Dear colleague,

The hydrogen pressure in your getter-coated tube follows from counting wall hits, and three pressure nodes, with suitable coefficients, reproduce the end-to-end pressure ratio of the continuous tube law exactly. I first derive that law, then solve the three nodes and compare.

PREMISES

The tube has radius r and length L, with L much larger than r. The flow is molecular and steady, and the temperature is uniform. A wall hit removes a hydrogen molecule with probability s. In the partly saturated coating, s is the average over free and occupied places; I take it as small, the same along the tube, and constant during the measurement. Molecules that are not captured leave the wall diffusely, by the cosine law. There is no outgassing, and the closed end plate captures nothing.

Let q(z) be the number of wall hits per area and time at distance z from the open end. I define the local pressure p by q = p/√(2πmkT), with m the molecular mass. At one temperature, pressure ratios are therefore ratios of q. The pressure at the open end means the value just inside the tube, at z = 0.

THE CONTINUOUS TUBE

Let θ be the angle between a molecule's path and the tube axis, and φ the angle between the path's projection on the cross-section and the inward normal. The flight to the next wall hit advances the molecule along the axis by

ζ = 2r cos φ cot θ.

The cosine law gives the weight (1/π) sin²θ cos φ dθ dφ, with θ from 0 to π and φ from −π/2 to π/2. The mean of ζ is zero by symmetry, and its mean square is

⟨ζ²⟩ = (4r²/π) · (4/3) · (π/2) = 8r²/3.

I neglect end effects: along the whole tube, hits at z are taken to come from molecules re-emitted elsewhere on the side wall, so q(z) = (1 − s)⟨q(z + ζ)⟩. For a profile that varies slowly over a flight, expand to second order and keep the leading order in s:

(⟨ζ²⟩/2) q″ = s q, or q″ = q/λ², with λ = 2r/√(3s).

Multiplied by the circumference 2πr, the same equation is a flow balance. The axial flow is J = −K q′ with K = 8πr³/3, and the wall captures 2πr s q per unit length.

At the closed end J = 0, so q is proportional to cosh[(L − z)/λ]. The pressure ratio between the open and closed ends is

P = p(0)/p(L) = cosh(L/λ) = cosh[L√(3s)/(2r)].

In a tube without a far end, the decaying solution is exp(−z/λ), which makes λ the decay length. The molecular mass and the temperature enter λ only through s.

THREE NODES

Cut the tube into two segments of length a = L/2. Node 0 is the open end, node 1 the middle and node 2 the closed end. Neighbouring nodes exchange the flow G(qⱼ − qⱼ₊₁), with G = K/a. Each node captures on the wall nearest to it: a length a for the middle node and a/2 for the closed end. The capture coefficient of the middle node, divided by G, is

g = 2πr a s/G = 3s a²/(4r²) = (a/λ)².

The two balances are

middle: q₀ − q₁ = (q₁ − q₂) + g q₁
closed end: q₁ − q₂ = (g/2) q₂.

The second gives q₁ = (1 + g/2) q₂. Inserted in the first, it gives

q₀/q₂ = 2(1 + g/2)² − 1.

Define η by cosh η = 1 + g/2. Then q₁/q₂ = cosh η and q₀/q₂ = cosh 2η. The hyperbolic cosine is thus already present with three nodes, and one η serves both steps. What differs from the tube is the step: η = 2 arsinh(a/2λ), which is smaller than a/λ.

MAKING THE NODES EXACT

The difference arises because the simple nodes gather all capture at points, while the tube captures along each segment. To correct this, solve q″ = q/λ² inside a segment with end values qⱼ and qⱼ₊₁. With y = a/λ, the flow entering at the left end is

J = G* (qⱼ − qⱼ₊₁) + G* (cosh y − 1) qⱼ, where G* = K/(λ sinh y).

The first term is exchange between nodes and the second is capture assigned to node j. By symmetry the right end has the same capture coefficient. The middle node belongs to two segments and the closed end to one, so the two balances keep their form, with g replaced by

g* = 2(cosh y − 1) = 4 sinh²(y/2).

Now 1 + g*/2 = cosh y, and the three-node ratio becomes

q₀/q₂ = 2 cosh²y − 1 = cosh 2y = cosh(L/λ).

This is the ratio of the continuous tube, with no further approximation.

NUMBERS

Take r = 20 mm, L = 1.5 m and an assumed sticking probability s = 0.001. These describe a model tube, so the results belong to the model. The decay length is λ = 730 mm, more than ten radii, and L/λ = 2.05. The coefficients are g = 1.05 for the simple nodes and g* = 1.15 for the exact ones.

Pressure relative to the closed end:

Simple nodes: middle 1.527, open end 3.666
Exact nodes: middle 1.575, open end 3.963
Continuous tube: middle 1.575, open end 3.963

The simple nodes give an end-to-end ratio that is 7.5 percent too low. The expansions in x = L/λ show where this comes from:

simple nodes: 1 + x²/2 + x⁴/32
tube: 1 + x²/2 + x⁴/24 + …

They agree through x² and part at x⁴. With N equal segments, the simple nodes give cosh[2N arsinh(x/2N)], which tends to cosh x as N grows.

The pressure ratio P between the open and closed ends is plotted against the sticking probability s, with r = 20 mm and L = 1.5 m held fixed. The continuous tube and the exact nodes share one curve, while the simple nodes fall further below it as s grows.

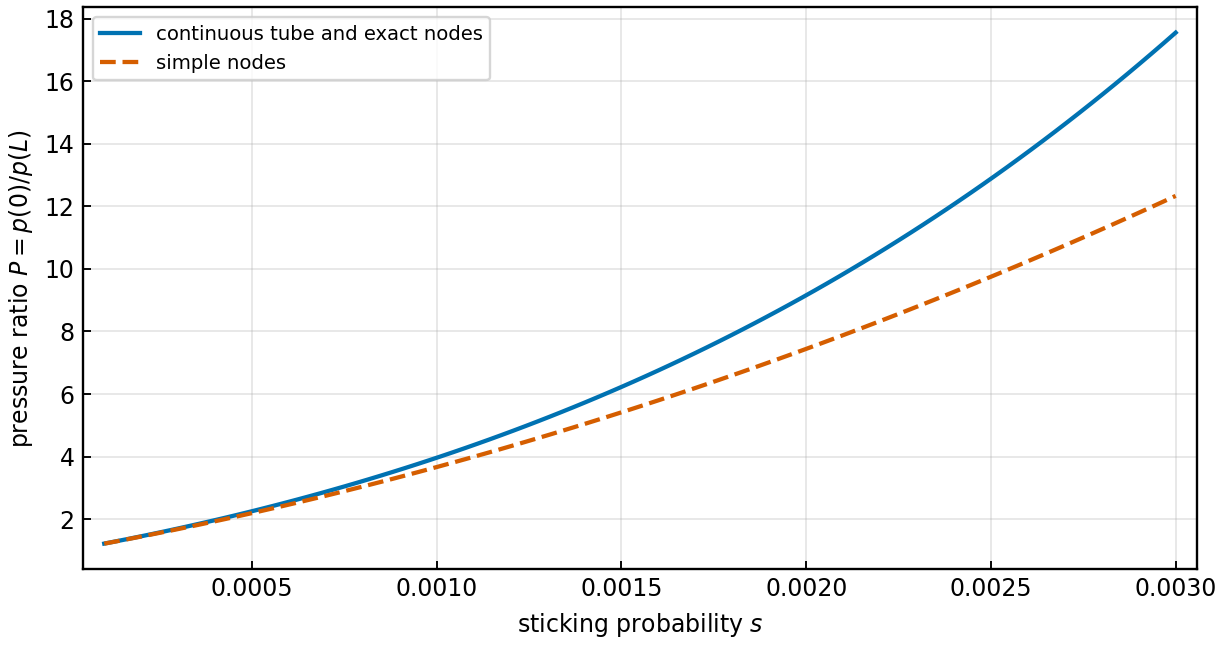

READING THE STICKING FROM TWO GAUGES

Solved for s, the tube law reads

s = (4r²/3L²) arcosh²P.

Suppose that after further hydrogen uptake your two gauges give P = 2.5, a made-up reading, and that s is still uniform. Then s = 5.82 × 10⁻⁴, below the starting value. The simple nodes would instead return

s = (8r²/3a²) [√((P + 1)/2) − 1] = 6.12 × 10⁻⁴.

That is larger than the tube value by the factor [sinh(u/2)/(u/2)]² = 1.052, with u = ½ arcosh P. This factor exceeds 1 for every P above 1, so the simple nodes make the coating look fresher than it is. The exact nodes, with g* in place of g, return the same s as the tube law.